# Response of the Kirkwood–Buff integrals of a model water–1-propanol mixture

## Question

A homogeneous model liquid stands for a mixture of water (1) and 1-propanol (2), with mole fractions $x_1$ and $x_2=1-x_1$. Its material parameters are assumed, so every numerical result below belongs to the model. The reference state has $x_2$ = 0.25, $T_0$ = 300 K and $P_0$ = 0.1 MPa. The molar volume $v$ and the molar excess Gibbs energy $g^E$ are

$$v=s\,(x_1v_1+x_2v_2+\omega x_1x_2),\qquad s=e^{-\kappa(P-P_0)},\tag{1}$$

$$\frac{g^E}{RT}=x_1x_2\,[a+b(x_1-x_2)],\qquad a=a_0+\frac hR\left(\frac1T-\frac1{T_0}\right)+\frac{\omega(1-s)}{\kappa RT}.\tag{2}$$

| Parameter | Meaning | Assumed value |
|---|---|---|
| $v_1$ | molar volume of pure 1 at $P_0$ | 18 cm³/mol |
| $v_2$ | molar volume of pure 2 at $P_0$ | 75 cm³/mol |
| $\omega$ | excess volume coefficient | −2 cm³/mol |
| $\kappa$ | compressibility | 0.5 GPa⁻¹ |
| $a_0$ | symmetric interaction parameter | 1.5 |
| $b$ | asymmetry parameter | 0.6 |
| $h$ | excess enthalpy coefficient | 2 kJ/mol |

These parameters are independent of temperature, pressure and composition. Activity coefficients refer to the pure liquids at the same $T$ and $P$, so that $\mu_i=\mu_i^*+RT\ln(x_i\gamma_i)$. The Kirkwood–Buff integrals are taken per mole,

$$G_{ij}=N_A\int_0^\infty[g_{ij}(r)-1]\,4\pi r^2\,dr,$$

where $g_{ij}$ is the orientation-averaged pair distribution function of molecular centres in the open system.

**1.** Express the $G_{ij}$ through $v$, the partial molar volumes $V_i$, the isothermal compressibility $\kappa_T$ and

$$D=1+x_2\left(\frac{\partial\ln\gamma_2}{\partial x_2}\right)_{T,P}.$$

**2.** Evaluate them in the reference state.

**3.** Starting each time from the reference state, predict the sign and size of the response to each change below, and then calculate it.

- (a) The temperature rises by 10 K.
- (b) The pressure rises by 20 MPa.
- (c) The alcohol mole fraction rises by 0.01.
- (d) The compressibility is doubled.
- (e) The magnitude of the slope $\partial\ln\gamma_2/\partial x_2$ is overestimated by 2 %, all other inputs being correct.
- (f) The parameter $a_0$ rises by 0.1. What happens if it rises further, up to the spinodal?

## Solution 1. The inversion

Take a single phase with $0<x_2<1$, $D>0$ and finite $\kappa_T>0$. Write $c_i=x_i/v$ for the molar concentrations and $K=RT\kappa_T$, which is a molar volume. The Kirkwood–Buff fluctuation theorem states that

$$B_{ij}\equiv RT\left(\frac{\partial c_i}{\partial\mu_j}\right)_{T,\mu_{k\ne j}}=c_i\delta_{ij}+c_ic_jG_{ij}.\tag{3}$$

The matrix $B$ is the inverse of the matrix $A$ with elements $A_{ij}=(RT)^{-1}(\partial\mu_i/\partial c_j)_{T,c_{k\ne j}}$, so the task is to find $A$ and invert it.

For a total amount $n=n_1+n_2$ in the volume $V=nv$, the chain rule gives

$$\left(\frac{\partial\mu_i}{\partial n_j}\right)_{T,V}=\left(\frac{\partial\mu_i}{\partial n_j}\right)_{T,P}+\frac{V_iV_j}{\kappa_TV}.$$

At fixed $T$ and $P$, the definition of $D$ gives $\partial\mu_2/\partial x_2=RTD/x_2$, and the Gibbs–Duhem relation gives $\partial\mu_1/\partial x_2=-RTD/x_1$. With $n\,\partial x_2/\partial n_2=x_1$ and $n\,\partial x_2/\partial n_1=-x_2$, multiplication by $V/RT$ yields

$$A=\frac1K\begin{pmatrix}V_1^2&V_1V_2\\V_1V_2&V_2^2\end{pmatrix}+vD\begin{pmatrix}x_2/x_1&-1\\-1&x_1/x_2\end{pmatrix}.$$

Since $x_1V_1+x_2V_2=v$, the determinant is $\det A=v^3D/(Kx_1x_2)$. Inserting $B_{11}=A_{22}/\det A$, $B_{22}=A_{11}/\det A$ and $B_{12}=-A_{12}/\det A$ into (3) gives

$$\begin{aligned}G_{11}&=RT\kappa_T-\frac v{x_1}+\frac{x_2V_2^2}{x_1vD},\\G_{22}&=RT\kappa_T-\frac v{x_2}+\frac{x_1V_1^2}{x_2vD},\\G_{12}&=RT\kappa_T-\frac{V_1V_2}{vD}.\end{aligned}\tag{4}$$

To predict responses, introduce the volume fractions $\phi_i=x_iV_i/v$, whose sum is 1, and the volume

$$L=\frac{v}{x_1x_2D}.$$

Then (4) becomes

$$G_{11}=K-\frac v{x_1}+\phi_2^2L,\qquad G_{22}=K-\frac v{x_2}+\phi_1^2L,\qquad G_{12}=K-\phi_1\phi_2L.\tag{5}$$

The preference for like over unlike neighbours is measured by

$$W=G_{11}+G_{22}-2G_{12}=\frac{v\,(1-D)}{x_1x_2D},\tag{6}$$

which is positive for $0<D<1$.

Below, $\delta$ denotes a first-order estimate and $\Delta$ a finite change. If $D$ changes while $K$, the composition and the volumes stay fixed, (5) gives

$$\frac{\delta L}{L}=-\frac{\delta D}{D},\qquad\frac{\Delta L}{L}=-\frac{\Delta D}{D+\Delta D},\tag{7}$$

$$\Delta G_{11}:\Delta G_{22}:\Delta G_{12}=\phi_2^2:\phi_1^2:(-\phi_1\phi_2).\tag{8}$$

For positive $V_1$ and $V_2$, **lowering $D$ raises both like integrals and lowers the unlike integral.**

## Solution 2. The reference state

Equation (1) gives $\kappa_T=\kappa$ and

$$V_1=s\,(v_1+\omega x_2^2),\qquad V_2=s\,(v_2+\omega x_1^2).$$

Let a prime denote $\partial/\partial x_2$ at fixed $T$ and $P$, with $x_1=1-x_2$. From $RT\ln\gamma_2=g^E+x_1(g^E)'$ it follows that

$$D=1+\frac{x_1x_2\,(g^E)''}{RT}=1-x_1x_2\,[2a+6b(x_1-x_2)].\tag{9}$$

In the reference state $s=1$ and $a=a_0$, so $D$ = 0.100. The volumes, in cm³/mol, are $v$ = 31.88, $V_1$ = 17.88, $V_2$ = 73.88, $K$ = 1.25 and $L$ = 1700.0. The volume fractions are $\phi_1$ = 0.421 and $\phi_2$ = 0.579. Equation (4) gives

- $G_{11}$ = 529.5 cm³/mol,
- $G_{22}$ = 174.5 cm³/mol,
- $G_{12}$ = -413.0 cm³/mol.

Thus $W$ = 1530.0 cm³/mol, and like neighbours are preferred. Although the alcohol is the minority by mole fraction, $\phi_2>\phi_1$. By (8), the water–water integral therefore responds most strongly to a change of $D$, and the alcohol–alcohol integral least.

The molar Gibbs energy has the curvature $RTD/(x_1x_2)$. On $0\le x_2\le1$, the cubic (9) takes its smallest value, 0.0652, at $x_2$ = 0.319. This value is positive, so the model liquid is stable against demixing at every composition at $T_0$ and $P_0$.

A tall peak of $G_{11}$ near this minimum of $D$ dominates the plot of the three integrals (4) against $x_2$ at $T_0$ = 300 K and $P_0$ = 0.1 MPa. In the same range of composition $G_{12}$ passes through a trough and $G_{22}$ through a much lower peak, because all three contain a term in $1/D$. The reference state, $x_2$ = 0.25, lies on the water-rich side of these extrema, where $G_{11}$ rises steeply.

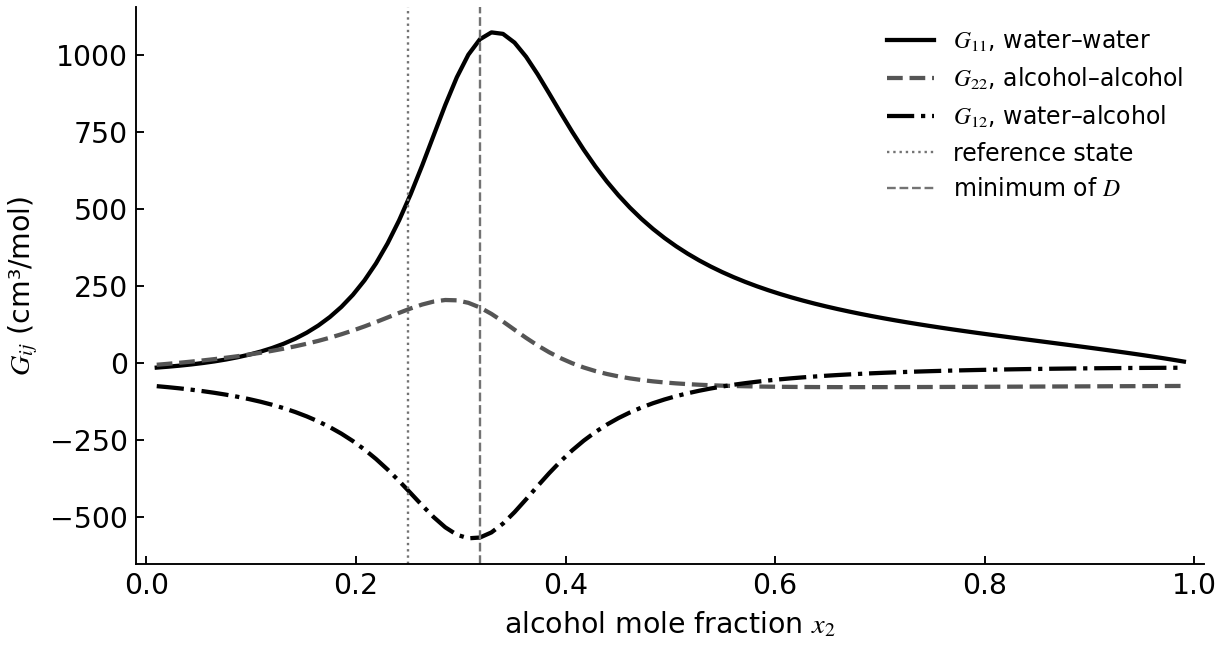

## Solution 3. The responses

### (a) Heating

**Reasoning.** The Gibbs–Helmholtz relation applied to (9) gives

$$\frac{\partial D}{\partial T}=-\frac{x_1x_2\,(h^E)''}{RT^2}.$$

At $P_0$ the excess enthalpy of the model is $h^E=hx_1x_2$, with curvature $-2h<0$. Heating therefore raises $D$. The volumes (1) do not depend on $T$, so $L$ falls. We expect $G_{11}$ and $G_{22}$ to fall and $G_{12}$ to become less negative.

**Estimate.** To first order,

$$\delta D=\frac{2x_1x_2h}{RT_0^2}\,\delta T.$$

This equals 0.0100, so $\delta L/L$ = −10.0 %. Each integral also gains $\delta K=R\kappa\,\delta T$ = 0.042 cm³/mol, which is too small to reverse any of the three signs.

**Calculation.** At 310 K, equations (2) and (9) give $a$ = 1.474 and $D$ = 0.1097. Hence $L$ changes by −8.84 %. The resulting changes of the three integrals, for this and the following cases, are collected in the final table.

### (b) Compression

**Reasoning.** Since $\partial g^E/\partial P=v^E$, equation (9) gives

$$\frac{\partial D}{\partial P}=\frac{x_1x_2\,(v^E)''}{RT}.$$

The excess volume is $v^E=s\omega x_1x_2$. With $\omega<0$ its curvature is positive, so pressure raises $D$. Pressure also shrinks $v$, $V_1$ and $V_2$ by the common factor $s$, which leaves the $\phi_i$ unchanged. Both effects lower $L$, and we expect the same signs as for heating.

**Estimate.** To first order,

$$\frac{\delta L}{L}=-\kappa\,\delta P+\frac{2x_1x_2\omega}{RT_0D}\,\delta P.$$

The first term is -1.00 % and the second is -6.01 %. The change of $D$ thus outweighs the direct compression by a factor of 6.0. In addition, the term $-v/x_i$ adds $\kappa v\,\delta P/x_i$ to $G_{ii}$.

**Calculation.** At the higher pressure, $s$ = 0.9900, $a$ = 1.484 and $D$ = 0.1060. Hence $L$ changes by −6.58 %. In both (a) and (b) the parameter $a$ falls, so $D$ rises at every intermediate composition and the liquid remains stable.

### (c) Adding alcohol

**Reasoning.** The step moves the mixture toward the minimum of $D$, which tends to raise $L$. It also raises $\phi_2$ at the expense of $\phi_1$, so the proportion (8) does not apply. In the term $\phi_2^2L$ the two effects reinforce each other, whereas in $\phi_1^2L$ they compete. We expect a strong rise of $G_{11}$, a fall of $G_{12}$, and a weaker response of $G_{22}$ whose sign needs the derivatives.

**Estimate.** At $P_0$, using $v'=V_2-V_1$,

$$D'=12b\,x_1x_2-(x_1-x_2)[2a+6b(x_1-x_2)],$$

$$\lambda\equiv\frac{L'}{L}=\frac{V_2-V_1}{v}-\frac{x_1-x_2}{x_1x_2}-\frac{D'}{D},\qquad\phi_2'=\frac{V_1V_2}{v^2}-\frac{2\omega x_1x_2}{v}.$$

The values are $D'$ = −1.05, $\lambda$ = 9.59 and $\phi_2'$ = 1.32. Differentiating (5) gives

$$\begin{aligned}G_{11}'&=-\frac{V_2}{x_1^2}+L\,(\phi_2^2\lambda+2\phi_2\phi_2'),\\G_{22}'&=\frac{V_1}{x_2^2}+L\,(\phi_1^2\lambda-2\phi_1\phi_2'),\\G_{12}'&=-L\,[\phi_1\phi_2\lambda+(\phi_1-\phi_2)\phi_2'].\end{aligned}$$

In $G_{22}'$, the term $\phi_1^2\lambda$ = 1.70 exceeds $2\phi_1\phi_2'$ = 1.11, so $G_{22}$ rises. The estimates are $\delta G_{ij}=G_{ij}'\,\delta x_2$.

**Calculation.** At $x_2$ = 0.26, equation (9) gives $D$ = 0.0903, and $L$ changes by 9.78 %. The ratio $\Delta G_{11}/\Delta G_{22}$ is 6.88, compared with the value $\phi_2^2/\phi_1^2$ = 1.90 for a change of $D$ alone.

### (d) Doubling the compressibility

**Reasoning.** At $P=P_0$ we have $s=1$ whatever the value of $\kappa$. The volumes and $D$ are therefore unchanged. The term $K$ enters the three integrals with the same coefficient, so they rise by equal amounts and $W$ stays fixed.

**Estimate and calculation.** Equation (4) is linear in $\kappa_T$, so the estimate and the finite change coincide. Each integral rises by $RT_0\kappa$ = 1.25 cm³/mol, with $\kappa$ the original value. The largest relative change is that of $G_{22}$, 0.71 %.

### (e) An error in the activity slope

**Reasoning.** The quantity $x_2\,\partial\ln\gamma_2/\partial x_2=D-1$ is negative. Overestimating its magnitude makes $D$ too small, so the inferred $G_{11}$ and $G_{22}$ are too large and $G_{12}$ is too negative. By (7), a relative error in $D$ passes into each $1/D$ term with equal size and opposite sign, to first order.

**Estimate.** Multiplying the slope by $1+\varepsilon$ gives $\Delta D=-\varepsilon(1-D)$, and therefore

$$\frac{\delta L}{L}=\varepsilon\,\frac{1-D}{D}.$$

The amplification factor $(1-D)/D$ is 9.0, so the predicted error in $L$ is 18 %.

**Calculation.** The erroneous value of $D$ is 0.0820, and $L$ is too large by 22.0 %. The magnitudes of $G_{11}$, $G_{22}$ and $G_{12}$ are too large by 23.7 %, 37.8 % and 22.0 %, respectively. The integral $G_{22}$ has the smallest absolute error but the largest relative error, because $-v/x_2$ cancels part of $\phi_1^2L$.

### (f) A larger interaction parameter and the spinodal

**Reasoning.** Raising $a_0$ raises the Gibbs energy of mixing and, by (9), lowers $D$ by $2x_1x_2\,\Delta a_0$. The like integrals rise and the unlike integral falls. Since $\Delta D<0$, equation (7) shows that the first-order estimate understates the response.

**Estimate.** Here $\Delta D$ = −0.0375, which gives $\delta L/L$ = 37.5 %.

**Calculation.** The new value is $D$ = 0.0625, and $L$ rises by 60 %. The minimum of $D$ over all compositions is now 0.0216, so the liquid is still stable.

Now continue the homogeneous branch of the model to larger $a$ at fixed $x_2$, $T_0$ and $P_0$. Equation (9) can be written

$$D=2x_1x_2\,(a_s-a),\qquad a_s=\frac1{2x_1x_2}-3b\,(x_1-x_2),$$

so the spinodal $D=0$ lies at $a_s$ = 1.767. Along this path $K$ and the volumes stay fixed, and $V_1$ and $V_2$ are positive. All three integrals therefore diverge as $1/D$, that is, as $(a_s-a)^{-1}$, with $G_{11}$ and $G_{22}$ tending to $+\infty$ and $G_{12}$ to $-\infty$. Their ratios remain finite:

$$\frac{G_{11}}{G_{12}}\to-\frac{\phi_2}{\phi_1},\qquad\frac{G_{22}}{G_{12}}\to-\frac{\phi_1}{\phi_2}.$$

These limits are −1.38 and −0.726, respectively.

### Estimates and calculated changes

All entries are in cm³/mol. Each $\delta G_{ij}$ is the first-order estimate from (5), and each $\Delta G_{ij}$ is the difference between (4) evaluated with the changed inputs and in the reference state.

| Change | $\delta G_{11}$ | $\Delta G_{11}$ | $\delta G_{22}$ | $\Delta G_{22}$ | $\delta G_{12}$ | $\Delta G_{12}$ |
|---|---|---|---|---|---|---|
| (a) heating | -57.2 | -50.4 | -30.1 | -26.5 | 41.6 | 36.7 |
| (b) compression | -39.6 | -37.2 | -19.8 | -18.5 | 29.1 | 27.3 |
| (c) more alcohol | 79.5 | 82.9 | 12.8 | 12.1 | -36.2 | -36.3 |
| (d) doubled $\kappa$ | 1.2 | 1.2 | 1.2 | 1.2 | 1.2 | 1.2 |
| (e) slope error | 102.7 | 125.3 | 54.1 | 66.0 | -74.6 | -90.9 |
| (f) larger $a_0$ | 214.0 | 342.4 | 112.8 | 180.4 | -155.4 | -248.6 |

Every estimate has the sign of the calculated change. By (6), heating and compression weaken the preference for like neighbours in this model, while the added alcohol and the larger $a_0$ strengthen it. In (e) and (f), where $D$ alone changes, (7) fixes the ratio of estimate to calculated change at $(D+\Delta D)/D$, which is 0.820 and 0.625, respectively.